# Approximation C of F12 theory: an inverse problem for a model beryllium atom

**Student:** Approximation C is supposed to give the geminal matrix element of the Fock operator without integrals over the kinetic commutator. The kinetic energy is still in the Fock operator, so where do those integrals go?

**Lecturer:** We use atomic units, real orbitals and a closed-shell determinant. Its occupied orbitals are labelled $i,k,l,m,n$, and $O$ projects on them. The Fock operator is $F=T+U-K$ with $T=-\tfrac12\nabla^2$. The local potential $U$ is the nuclear attraction $-Z/r$ plus the Coulomb potential of all electrons, and

$$K\varphi(\mathbf r)=\sum_i\phi_i(\mathbf r)\int\frac{\phi_i(\mathbf r')\varphi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

Script letters are sums over two electrons, as in $\mathcal F=F_1+F_2$, and $|mn\rangle$ is a plain orbital product. The correlation factor $f(r_{12})$ is real and bounded, with bounded derivatives, and the orbitals are smooth and decay exponentially or faster. The resolution of the identity (RI) is $1\approx\sum_\mu|\mu\rangle\langle\mu|$, over an orthonormal set spanning the orbital basis and auxiliary functions.

We need $\langle kl|f\hat Q\mathcal F\hat Qf|mn\rangle$. Here $\hat Q=1-\Pi$, and $\Pi$ projects on pair functions with at least one electron in an occupied orbital or both in the orbital basis. Since

$$\hat Q\mathcal F\hat Q=\mathcal F-\Pi\mathcal F-\mathcal F\Pi+\Pi\mathcal F\Pi,$$

there is one unprojected term, and there are three with $\Pi$.

## The working equations

**Student:** The unprojected term has $\mathcal T$ between two factors $f$. Moving it past either one produces the commutator.

**Lecturer:** Move it both ways and average. Expanding the brackets shows that, for an operator $G$,

$$fGf=\tfrac12[f,[G,f]]+\tfrac12\{G,f^2\},\tag{1}$$

where braces denote the anticommutator. Choose $G=\mathcal F+\mathcal K=\mathcal T+\mathcal U$. The local part $\mathcal U$ commutes with $f$. With $\mathbf e=(\mathbf r_1-\mathbf r_2)/r_{12}$, the product rule gives

$$[\mathcal T,f]=-f''-\frac{2f'}{r_{12}}-f'\,\mathbf e\cdot(\nabla_1-\nabla_2).\tag{2}$$

The first two terms are multiplicative and drop out of the second commutator. Because $\mathbf e\cdot(\nabla_1-\nabla_2)f=2f'$, the last gives $[f,[\mathcal T,f]]=2(f')^2$. Subtracting $f\mathcal Kf$ from (1) leaves

$$\begin{aligned}\langle kl|f\mathcal Ff|mn\rangle={}&\langle kl|(f')^2|mn\rangle+\tfrac12\langle kl|\{\mathcal F+\mathcal K,f^2\}|mn\rangle\\&-\langle kl|f\mathcal Kf|mn\rangle.\end{aligned}\tag{3}$$

**Student:** You added exchange and took it away again. The last two terms still contain three-electron integrals.

**Lecturer:** The RI factorizes them. In the anticommutator, $F+K$ acts directly on an occupied orbital, so one RI index suffices:

$$\langle kl|f^2(F+K)_1|mn\rangle\approx\sum_\mu\langle kl|f^2|\mu n\rangle\,(F+K)_{\mu m}.\tag{4}$$

Electron 2 and the action on the bra follow the same pattern. In the exchange term, $K$ stands between two factors $f$ and takes an RI on each side:

$$\langle kl|fK_1f|mn\rangle\approx\sum_{\mu\nu\lambda}\langle kl|f|\mu\lambda\rangle K_{\mu\nu}\langle\nu\lambda|f|mn\rangle.\tag{5}$$

Electron 2 carries the same index $\lambda$ on both sides because $K_1$ does not act on it.

**Student:** Then the commutator must be hiding in the terms with $\Pi$.

**Lecturer:** Under the RI, $\Pi$ is a sum of projectors on products $|\mu\nu\rangle$. Those terms therefore consist of Fock matrix elements, integrals of $f$, and $\langle\mu\nu|\mathcal Ff|mn\rangle$. Approximation C resolves this last quantity as well:

$$\langle\mu\nu|\mathcal Ff|mn\rangle\approx\sum_\lambda\big(F_{\mu\lambda}\langle\lambda\nu|f|mn\rangle+F_{\nu\lambda}\langle\mu\lambda|f|mn\rangle\big).\tag{6}$$

Equations (3)–(6) require the matrices of $F$ and $K$ and the integrals of $f$, $f^2$ and $(f')^2$. None contains the operator (2).

By approximation B I mean the route that writes $\mathcal Ff=f\mathcal F+[\mathcal T,f]-[\mathcal K,f]$, which does need integrals over (2), and then replaces $F|m\rangle$ by $OF|m\rangle$. That replacement assumes the generalized Brillouin condition (GBC), $(1-O)FO=0$.

**Student:** Converged Hartree–Fock orbitals satisfy that anyway, don't they?

**Lecturer:** Convergence removes the part of $(1-O)F|m\rangle$ inside the orbital basis and leaves the part outside unconstrained. Equations (3)–(6) assume nothing about that part.

For the unprojected term, route B averaged over bra and ket is (1) with $G=\mathcal F$. Applying (1) to $\mathcal K$ as well rearranges it into (3), with $F$ replaced by $OF$ wherever it acts on an orbital in the anticommutator. With a common RI set, B and C thus share the first and third terms of (3). Their difference in the unprojected term lies in the anticommutator and measures a violation of the GBC.

## The data and their inversion

**Student:** Can I extract that violation from the values of the integrals?

**Lecturer:** Take a model beryllium atom, $1s^22s^2$ with $Z$ = 4. Its orbital basis consists of two normalized Gaussians of the form $g_p=(2p/\pi)^{3/4}e^{-pr^2}$. The $1s$ orbital is $s=g_a$. The $2s$ orbital is $g_b$ orthogonalized to $s$, with an assumed exponent $b$ = 0.1 bohr⁻² and $a>b$. Both orbitals are occupied, so the determinant is self-consistent within this basis. The correlation factor is $f=e^{-\gamma r_{12}^2}$.

These values for the core pair, $k=l=m=n=s$, were made for the exercise. They are rounded to three decimals, so each is uncertain by up to $\varepsilon$ = 0.0005 in its unit.

| Quantity | Symbol | Value |
|---|---|---|
| $\langle ss\vert f^2\vert ss\rangle$ | $X$ | 0.414 |
| First term of (3) | $D$ | 0.663 hartree |
| Second term of (3), approximation C | $A_C$ | -1.628 hartree |
| Second term of (3), approximation B | $A_B$ | -1.316 hartree |

Find $a$, $\gamma$ and the Fock coupling that B discards.

**Student:** In $|ss\rangle$ the vector $\mathbf r_1-\mathbf r_2$ has the density $(a/\pi)^{3/2}e^{-ar_{12}^2}$, and $(f')^2=4\gamma^2r_{12}^2f^2$. The Gaussian integrals give

$$X=y^{3/2},\qquad D=3\gamma X(1-y),\qquad y=\frac{a}{a+2\gamma}.$$

For $0<X<1$ and $D>0$ the solution is unique:

$$y=X^{2/3},\qquad\gamma=\frac{D}{3X(1-y)},\qquad a=\frac{2\gamma y}{1-y}.\tag{7}$$

I get $a$ = 3.001 bohr⁻² and $\gamma$ = 1.2009 bohr⁻². But $A_C$ and $A_B$ depend on an RI set that you haven't given me.

**Lecturer:** Integrate over electron 2 first:

$$w(r_1)=\int s(r_2)^2f^2\,d^3r_2=\Big(\frac{a}{a+\gamma}\Big)^{3/2}\exp\Big(-\frac{2a\gamma\,r_1^2}{a+\gamma}\Big).$$

The product $ws$ is a single Gaussian. With the overlap $S_{pq}=\langle g_p|g_q\rangle=[2\sqrt{pq}/(p+q)]^{3/2}$ and with $\langle s|w|s\rangle=X$,

$$ws=Ng_c,\qquad c=\frac{a(a+3\gamma)}{a+\gamma},\qquad N=\frac{X}{S_{ac}}.$$

The two electrons contribute equally, as do bra and ket, so

$$A_C=2N\langle g_c|F+K|s\rangle,\qquad A_B=2N\langle g_c|OF+K|s\rangle.\tag{8}$$

Any RI set whose span contains $g_c$ turns (4) into an equality for this pair, and the data refer to such a set. One auxiliary function achieves this, the normalized part of $g_c$ outside the occupied space:

$$\chi=\frac{(1-O)g_c}{\rho}=\frac{g_c-\alpha g_a-\beta g_b}{\rho}.$$

Orthogonality to $g_a$ and $g_b$ and normalization require

$$\beta=\frac{S_{bc}-S_{ab}S_{ac}}{1-S_{ab}^2},\qquad\alpha=S_{ac}-\beta S_{ab},\qquad\rho^2=1-\alpha S_{ac}-\beta S_{bc}.$$

Since $c>a>b$, the three Gaussians are linearly independent, and we take $\rho>0$. Subtracting the two expressions in (8) gives

$$\Delta=A_C-A_B=2\sigma\eta,\qquad\sigma=N\rho,\qquad\eta=\langle\chi|F|s\rangle.\tag{9}$$

The coupling $\eta$ is the matrix element that the GBC sets to zero.

**Student:** My exponents give $c$ = 4.717 bohr⁻² and $\sigma$ = 0.1142. With $\Delta$ = -0.312 hartree, I find $\eta$ = -1.366 hartree.

All this rests on (3), so I want to test its kinetic part directly. The function $f|ss\rangle$ is proportional to $\exp(-\sum_{u,v=1}^2M_{uv}\,\mathbf r_u\cdot\mathbf r_v)$ with $M_{11}=M_{22}=a+\gamma$. Its kinetic matrix element is $\tfrac32\operatorname{tr}M$ times its squared norm, which makes $3(a+\gamma)X$. Does your formula reproduce that?

**Lecturer:** Use $\langle g_p|T|g_q\rangle=3pq\,S_{pq}/(p+q)$. The kinetic part of the right side of (3) is

$$D+2N\langle g_c|T|g_a\rangle=X\,\frac{6\gamma^2+3a(a+3\gamma)}{a+2\gamma}=3(a+\gamma)X,$$

because the numerator factorizes as $3(a+\gamma)(a+2\gamma)$.

## How the errors carry through

**Student:** My $\eta$ is a difference of rounded numbers, divided by a quantity built from inferred exponents. How many digits survive?

**Lecturer:** We work to first order in the errors. Equation (7) gives $\delta y/y=\tfrac23\,\delta X/X$, and logarithmic differentiation of the other two formulas yields

$$\frac{\delta\gamma}{\gamma}=\frac{\delta D}{D}-\frac{\delta X}{X}+\frac{\delta y}{1-y},\qquad\frac{\delta a}{a}=\frac{\delta\gamma}{\gamma}+\frac{\delta y}{y(1-y)}.$$

Eliminating $\delta y$ leads to

$$\frac{\delta\gamma}{\gamma}=\frac{\delta D}{D}+\kappa_\gamma\frac{\delta X}{X},\qquad\kappa_\gamma=\frac{5y-3}{3(1-y)},$$

$$\frac{\delta a}{a}=\frac{\delta D}{D}+\kappa_a\frac{\delta X}{X},\qquad\kappa_a=\frac{5y-1}{3(1-y)}.$$

Both coefficients diverge as $\gamma/a\to0$, where $y\to1$, so a correlation factor that is flat across the orbital makes the inversion ill-conditioned. Our data give $\kappa_\gamma$ = -0.167 and $\kappa_a$ = 1.333. Rounding errors are bounded and may have either sign, so we add absolute values. The bounds are 0.007 bohr⁻² for $a$ and 0.0011 bohr⁻² for $\gamma$.

**Student:** Those two errors come from the same two data, so they aren't independent when they enter $\sigma$. And what if your $b$ is wrong?

**Lecturer:** Carry each datum through separately. Define $\tau_a=\partial\ln\sigma/\partial\ln a$ and $\tau_\gamma=\partial\ln\sigma/\partial\ln\gamma$. Differentiating $\sigma=N\rho$ gives $\tau_a$ = 0.095 and $\tau_\gamma$ = -0.069. Scaling $a$, $b$ and $\gamma$ by a common factor leaves $X$ and all overlaps unchanged, and hence $\sigma$ too. By Euler's theorem on homogeneous functions, $\partial\ln\sigma/\partial\ln b=-(\tau_a+\tau_\gamma)$. Equation (9) then gives

$$\begin{aligned}\frac{\delta\eta}{\eta}={}&\frac{\delta A_C-\delta A_B}{\Delta}-(\tau_a\kappa_a+\tau_\gamma\kappa_\gamma)\frac{\delta X}{X}\\&-(\tau_a+\tau_\gamma)\Big(\frac{\delta D}{D}-\frac{\delta b}{b}\Big).\end{aligned}\tag{10}$$

The subtraction contributes up to $2\varepsilon/|\Delta|$, or 0.32 %. The rounding of $X$ contributes up to 0.017 % and that of $D$ up to 0.0019 %, so the subtraction dominates. At fixed $b$,

$\eta$ = -1.366 ± 0.005 hartree.

A relative error in $b$ enters the relative error of $\eta$ with the factor 0.025.

## Checking the inferred coupling

**Student:** I haven't used the nuclear charge anywhere. How do I know that this coupling belongs to your beryllium model?

**Lecturer:** Compute it a second way, from the inferred exponents and $Z$, without $A_C$ or $A_B$. Let $W$ be the inverse of the overlap matrix of $g_a$ and $g_b$, so that $O=\sum_{u,v\in\{a,b\}}W_{uv}|g_u\rangle\langle g_v|$. The Gaussian formulas for nuclear attraction and electron repulsion give $F_{pa}=\langle g_p|F|g_a\rangle$ as

$$F_{pa}=S_{pa}\Big[\frac{3pa}{p+a}-2Z\sqrt{\frac{p+a}{\pi}}\Big]+\sum_{u,v\in\{a,b\}}W_{uv}\big[2(pa|uv)-(pu|va)\big],$$

where the repulsion between the charge distributions $g_pg_q$ and $g_ug_v$ is

$$(pq|uv)=\frac{2S_{pq}S_{uv}}{\sqrt\pi}\Big(\frac1{p+q}+\frac1{u+v}\Big)^{-1/2}.$$

Then $\eta=(F_{ca}-\alpha F_{aa}-\beta F_{ba})/\rho$ comes out as -1.367 hartree, inside your interval. The data were made from these formulas with the assumed exponents $a$ = 3 bohr⁻² and $\gamma$ = 1.2 bohr⁻², and both lie within your bounds.

**Student:** If B and C had agreed on this integral, would that have proved the GBC?

**Lecturer:** No, because $\Delta$ probes a single direction. As $\chi$ is normalized and orthogonal to the occupied space, the Cauchy–Schwarz inequality gives

$$|\eta|=|\langle\chi|(1-O)F|s\rangle|\le\|(1-O)Fs\|.$$

A residual orthogonal to $\chi$ would leave $\Delta=0$, whereas a nonzero $\Delta$ disproves the GBC. For this model the data put the norm of the residual at no less than $|\eta|$ minus its error, 1.36 hartree. In the unprojected integral of the core pair, approximation B drops the contribution $2\sigma\eta$, and approximation C retains it through the term $\mu=\chi$ of (4).

The plot below shows $A_C$, $A_B$ and their difference $\Delta=2\sigma\eta$, computed from (8) as functions of $\gamma$ with $a$ = 3.001 bohr⁻², $b$ = 0.1 bohr⁻² and $Z$ = 4; the points are our data, placed at the inferred $\gamma$ = 1.2009 bohr⁻². The two approximations merge as $\gamma\to0$, where $g_c$ tends to the occupied orbital $s$, and both tend to zero at large $\gamma$, where $f$ has a very short range. The residual $(1-O)Fs$ does not depend on $\gamma$, so $\Delta$ becomes small at both ends although the GBC is violated just as much.

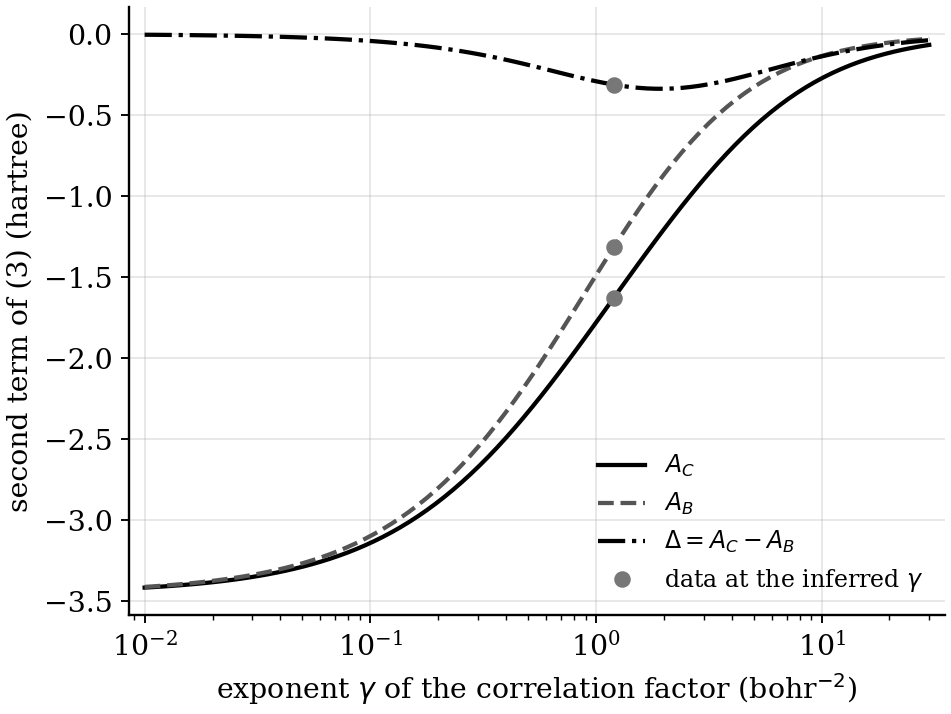

